# Why does an M1 saddle point show an exciton peak, if nothing can be bound there?

> I am modelling the E1 edge of germanium as an M1 critical point with its axis along [111]. The transverse reduced mass is positive, but the longitudinal one is negative and large. A negative mass should let the electron and hole run away from each other along the axis, so I do not see how a bound exciton could form. Still, I am told that Kane's adiabatic model gives a peak below the edge. Where does the peak come from, what is its shape, and how far below E1 does it lie?

The peak is a resonance. Transverse motion forms a two-dimensional exciton whose energy depends on the longitudinal separation $z$. Because of the negative mass, this channel energy acts on the longitudinal motion as a barrier, and the pair lingers at the barrier top. The seven problems below build this up.

**Conventions.** SI units, $e>0$. The relative coordinate is $(\boldsymbol\rho,z)$ with $z$ along [111]. The transverse reduced mass is $\mu_t>0$, the longitudinal one is $-M$ with $M>0$, and $\lambda=M/\mu_t$. The energy $E_1$ is the edge without electron–hole attraction. One saddle point is treated, in the effective-mass approximation, with one isotropic dielectric constant $\varepsilon$.

## Problem 1: Separate fast from slow

**Write the pair equation in scaled form and derive the adiabatic equations for large $\lambda$.**

**Solution.** At zero total momentum the Hamiltonian is

$$H=E_1-\frac{\hbar^2}{2\mu_t}\nabla_\rho^2+\frac{\hbar^2}{2M}\frac{\partial^2}{\partial z^2}-\frac{e^2}{4\pi\varepsilon_0\varepsilon\sqrt{\rho^2+z^2}} .$$

The plus sign of the third term is the negative mass. Define the transverse Bohr radius and Rydberg energy

$$a_t=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu_te^2},\qquad \mathrm{Ry}_t=\frac{\mu_te^4}{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2}.$$

Then $\hbar^2/2\mu_t=\mathrm{Ry}_t\,a_t^2$ and $e^2/4\pi\varepsilon_0\varepsilon=2\,\mathrm{Ry}_t\,a_t$. With lengths in $a_t$ and energies in $\mathrm{Ry}_t$ counted from $E_1$,

$$h=-\nabla_\rho^2+\frac1\lambda\frac{\partial^2}{\partial z^2}-\frac{2}{\sqrt{\rho^2+z^2}} .$$

These scaled units hold through Problem 6 unless dimensional symbols appear.

The longitudinal derivative carries the factor $1/\lambda$. So first solve the transverse problem at fixed $z$, for its normalised, real ground state:

$$\left[-\nabla_\rho^2-\frac{2}{\sqrt{\rho^2+z^2}}\right]\phi(\rho;z)=W(z)\,\phi(\rho;z).$$

Insert $\Psi=\phi(\rho;z)\chi(z)$ and project on $\phi$. Normalisation gives $\langle\phi|\partial_z\phi\rangle=0$ and $\langle\phi|\partial_z^2\phi\rangle=-\|\partial_z\phi\|^2$, hence

$$\frac1\lambda\chi''-\frac1\lambda\|\partial_z\phi\|^2\chi+W(z)\chi=w\chi,\qquad w=\frac{E-E_1}{\mathrm{Ry}_t}.$$

The adiabatic approximation drops the second term and the coupling to higher transverse states. What remains is

$$\frac1\lambda\chi''+W(z)\chi=w\chi .$$

## Problem 2: The channel energy at $z=0$

**Find $W(0)$ and the probability density $|\phi(0;0)|^2$.**

**Solution.** At $z=0$ the transverse problem is two-dimensional hydrogen. Try $\phi=Ne^{-2\rho}$:

$$-\left(\phi''+\frac{\phi'}{\rho}\right)-\frac2\rho\phi=\left(-4+\frac2\rho-\frac2\rho\right)\phi=-4\phi .$$

The function has no node, so it is the ground state, and

$$W(0)=-4 .$$

Normalisation requires $2\pi N^2\int_0^\infty\rho e^{-4\rho}d\rho=2\pi N^2/4^2=1$, so $|\phi(0;0)|^2=N^2=8/\pi$. In ordinary units this is $8/(\pi a_t^2)$.

## Problem 3: The channel energy away from $z=0$

**Show that $W$ rises from $-4$ to $0$ as $|z|$ grows, and find its initial slope.**

**Solution.** For $z>0$ the Hellmann–Feynman theorem gives

$$\frac{dW}{dz}=\left\langle\frac{2z}{(\rho^2+z^2)^{3/2}}\right\rangle>0 .$$

So $W$ increases with $|z|$. Two bounds fix its limit:

- The kinetic energy is non-negative and the potential is nowhere below $-2/|z|$, so $W(z)\ge-2/|z|$.
- A trial function of radius $R\gg|z|$ costs kinetic energy of order $1/R^2$ and gains potential energy of order $1/R$. For large $R$ its energy is negative, so $W(z)<0$.

Together they give $W\to0$ as $|z|\to\infty$.

For the slope at $z\to0^+$, the weight $\rho z/(\rho^2+z^2)^{3/2}$ integrates to 1 over $\rho$ and concentrates at $\rho=0$. Therefore

$$s\equiv W'(0^+)=4\pi|\phi(0;0)|^2=4\pi\cdot\frac8\pi=2^5,$$

and near the origin $W(z)\simeq-4+s|z|$. The channel energy has a cusp-shaped minimum.

## Problem 4: A minimum that does not bind

**Show that the longitudinal equation has no bound state, although $W$ is a well.**

**Solution.** Multiply the longitudinal equation by $-1$ and set $U=-W$ and $\eta=-w=(E_1-E)/\mathrm{Ry}_t$:

$$-\frac1\lambda\chi''+U(z)\chi=\eta\chi .$$

This is an ordinary particle of positive mass meeting a barrier. The barrier has height 4 at $z=0$ and falls to zero on both sides. A *larger* $\eta$ means a *lower* photon energy $E$.

Suppose a normalisable stationary state existed. The virial theorem would require

$$2\left\langle-\frac1\lambda\frac{d^2}{dz^2}\right\rangle=\langle zU'(z)\rangle .$$

The left side is positive. The right side is negative, because $zU'<0$ for all $z\ne0$. This is a contradiction, so all longitudinal states are scattering states. Any peak in absorption must come from how much of their density sits at $z=0$.

## Problem 5: The line shape for a heavy longitudinal mass

**Find the absorption of the lowest transverse channel for $\lambda\to\infty$ at fixed $E\ne E_1-4\,\mathrm{Ry}_t$.**

**Solution.** For dipole-allowed transitions with a constant interband matrix element, Elliott's formula makes the absorption proportional to

$$S(E)=\sum_n|\Psi_n(0)|^2\,\delta(E-E_n),$$

with slowly varying prefactors taken as constant across the line. The lowest channel contributes $S_0=|\phi(0;0)|^2D$, where $D$ is its longitudinal density of states at $z=0$. The higher transverse channels add a background to $S$, which is not calculated here. Odd states vanish there, so even ones suffice.

*Normalisation.* For free motion in a length $L$, the even states are $\sqrt{2/L}\cos kz$ with spacing $2\pi/L$ in $k$, and $\eta=k^2/\lambda$. The squared amplitude per unit energy is

$$C^2=\frac2L\cdot\frac{L}{2\pi}\cdot\frac{\lambda}{2k}=\frac{\lambda}{2\pi k}.$$

*Below the channel minimum, $\eta>4$.* The particle passes over the barrier with $k(z)=\sqrt{\lambda(\eta-U)}$. In the WKB approximation $C^2k$ is constant along the path, so the same expression holds with the local $k$. At the cusp

$$\frac{k'}{k^2}=\frac{s}{2\sqrt\lambda\,(\eta-4)^{3/2}}\to0,$$

so the correction from the slope of the amplitude vanishes in the limit. Hence

$$D=\frac{\lambda}{2\pi k(0)}=\frac{\sqrt\lambda}{2\pi}(\eta-4)^{-1/2}.$$

*Above it, $0<\eta<4$.* The point $z=0$ lies inside the barrier. With $z_\eta$ the turning point, where $U(z_\eta)=\eta$, the density carries the tunnelling factor

$$\exp\left[-2\sqrt\lambda\int_0^{z_\eta}\sqrt{U(z)-\eta}\,dz\right]\to0 .$$

Define $E_p=E_1-4\,\mathrm{Ry}_t$. In ordinary units the leading result for the lowest channel alone is

$$\boxed{S_0(E)=\frac{8}{\pi^2\hbar a_t^2}\sqrt{\frac{M}{2(E_p-E)}}\ \ (E<E_p),\qquad S_0(E)\to0\ \ (E_p<E<E_1).}$$

The absorption of this channel grows as $(E_1-4\,\mathrm{Ry}_t-E)^{-1/2}$ from below and then drops. In classical terms, the pair spends a time proportional to $1/|v(0)|$ near $z=0$, and its speed there tends to zero as $E\to E_p$.

## Problem 6: What replaces the divergence

**For finite but large $\lambda$, replace the barrier near its top by $U=4-s|z|$ and find the line shape.**

**Solution.** Introduce a length and an energy scale,

$$\ell=(s\lambda)^{-1/3},\qquad \delta=s\ell=s^{2/3}\lambda^{-1/3},\qquad \tau=\frac{4-\eta}{\delta}=\frac{E-E_p}{\delta\,\mathrm{Ry}_t}.$$

For $z>0$ the equation becomes $\chi''=(\tau-z/\ell)\chi/\ell^2$, which is Airy's equation in $t=\tau-z/\ell$. The even solution has $\chi'(0)=0$:

$$\chi=A\,[\mathrm{Bi}'(\tau)\mathrm{Ai}(t)-\mathrm{Ai}'(\tau)\mathrm{Bi}(t)] .$$

The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ gives $\chi(0)=A/\pi$. Far from the barrier top the squared amplitude is $A^2[\mathrm{Ai}'^2(\tau)+\mathrm{Bi}'^2(\tau)]/(\pi|t|^{1/2})$. It must equal $\lambda/(2\pi k)$ with $k=|t|^{1/2}/\ell$. Solving for $A^2$,

$$D=\frac{A^2}{\pi^2}=\frac{\lambda\ell}{2\pi^2}\,\frac{1}{\mathrm{Ai}'^2(\tau)+\mathrm{Bi}'^2(\tau)} .$$

Where is the maximum? Airy's equation gives

$$\frac{d}{d\tau}\left(\mathrm{Ai}'^2+\mathrm{Bi}'^2\right)=\tau\,\frac{d}{d\tau}\left(\mathrm{Ai}^2+\mathrm{Bi}^2\right),$$

and the known representation

$$\mathrm{Ai}^2(\tau)+\mathrm{Bi}^2(\tau)=\pi^{-3/2}\int_0^\infty e^{\tau q-q^3/12}\,\frac{dq}{\sqrt q}$$

shows that $\mathrm{Ai}^2+\mathrm{Bi}^2$ increases with $\tau$. The denominator of $D$ therefore has its one minimum at $\tau=0$. The linear barrier gives a *finite* peak at $E=E_p$.

The two flanks differ:

- For $\tau\to-\infty$ the denominator tends to $|\tau|^{1/2}/\pi$, which restores the inverse square root.
- For $\tau\to+\infty$ it tends to $\tau^{1/2}e^{4\tau^{3/2}/3}/\pi$, so $D$ falls faster than exponentially.

The half-maximum points lie at $\tau=-$2.78 and $\tau=+$0.771. The high-energy side is the steeper one.

The premise is that $\delta\ll4$, that is $\ell\ll1/8$, so that $W$ can be replaced by its tangent. Since $\delta\propto\lambda^{-1/3}$, the rounding shrinks slowly as the longitudinal mass grows.

## Problem 7: The E1 edge of germanium along [111]

**Estimate the peak position and asymmetry of the lowest-channel line, including a finite lifetime.**

**Solution.** The compiled static dielectric constant of Ge is 16.2 at 300 K (Ioffe Institute). The other parameters are assumed, so the results belong to the model:

| Quantity | Assumed value |
|---|---|
| transverse reduced mass $\mu_t/m_e$ | 0.05 |
| mass ratio $\lambda$ | 200 |
| Lorentzian half width at half maximum $\Gamma$ | 20 meV |

*Scales.* The formulas of Problem 1 give $a_t=$ 17.1 nm and $\mathrm{Ry}_t=$ 2.59 meV. The channel minimum lies

$$E_1-E_p=4\,\mathrm{Ry}_t$$

below the edge, which is 10.4 meV.

*Broadening.* Let $x=E_p-E$. The function $(E_p-\omega)^{-1/2}$ is analytic for $\mathrm{Im}\,\omega>0$ and decays at infinity. On the real axis its real part is the line shape of Problem 5: an inverse square root below $E_p$ and zero above. By Poisson's formula, convolution with the Lorentzian gives its real part at $\omega=E+i\Gamma$:

$$B(x)=\mathrm{Re}\,\frac{1}{\sqrt{x-i\Gamma}}=\sqrt{\frac{\sqrt{x^2+\Gamma^2}+x}{2(x^2+\Gamma^2)}} .$$

*Peak position.* Put $x=\Gamma\cot\theta$ with $0<\theta<\pi$. Then $B^2=\sin\theta\,\cos^2(\theta/2)/\Gamma$, whose maximum satisfies $\cot\theta=\tan(\theta/2)$, so $\theta=\pi/3$. The maximum is at $x=\Gamma/\sqrt3$, or

$$E_{\max}=E_1-4\,\mathrm{Ry}_t-\frac{\Gamma}{\sqrt3}.$$

For the model this is 21.9 meV below $E_1$. Of this, 11.5 meV comes from broadening an asymmetric line, so the distance from edge to peak must not be read as a binding energy.

The lowest-channel absorption $B$, in units of $\mathrm{Ry}_t^{-1/2}$, is plotted against $E-E_1$ in the limit $\lambda\to\infty$ for $\Gamma=$ 10, 20 and 40 meV, with $\varepsilon$ and $\mu_t$ held at the model's values. As $\Gamma$ grows, the peak becomes lower and moves further below $E_1$, although $E_p$ stays where it is. Each curve keeps its long flank on the low-energy side.

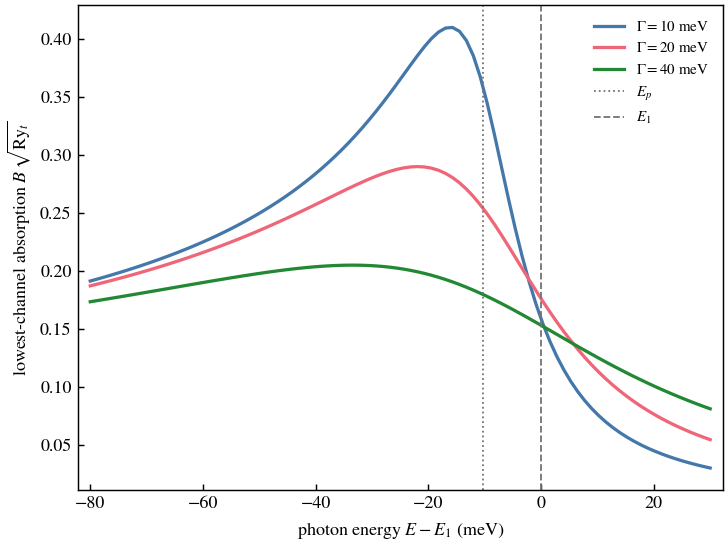

*Asymmetry.* At equal distances $d$ below and above $E_p$, the lowest-channel absorption has the ratio

$$\frac{B(d)}{B(-d)}=\frac{d+\sqrt{d^2+\Gamma^2}}{\Gamma}.$$

For $d=$ 40 meV this ratio is 4.24 for the lowest channel alone, without the background from higher channels.

*Finite longitudinal mass.* The scale from Problem 6 is $\delta\,\mathrm{Ry}_t=$ 4.47 meV, smaller than $\Gamma$. Since $\delta=$ 1.72 is not small compared with 4, the linear barrier is used here as a model of its own, with the slope $s$. Broadening its Airy line shape with the same Lorentzian changes the lowest-channel absorption at $E_{\max}$ by 2.0 percent relative to $B$. With the linear barrier, the lifetime rather than the longitudinal mass sets most of the rounding for these parameters.

So the negative mass does let the pair escape along [111]. The peak survives because escape is slow at the energy of the two-dimensional exciton: the state is a resonance at $E_1-4\,\mathrm{Ry}_t$, with a long flank below and a steep one above.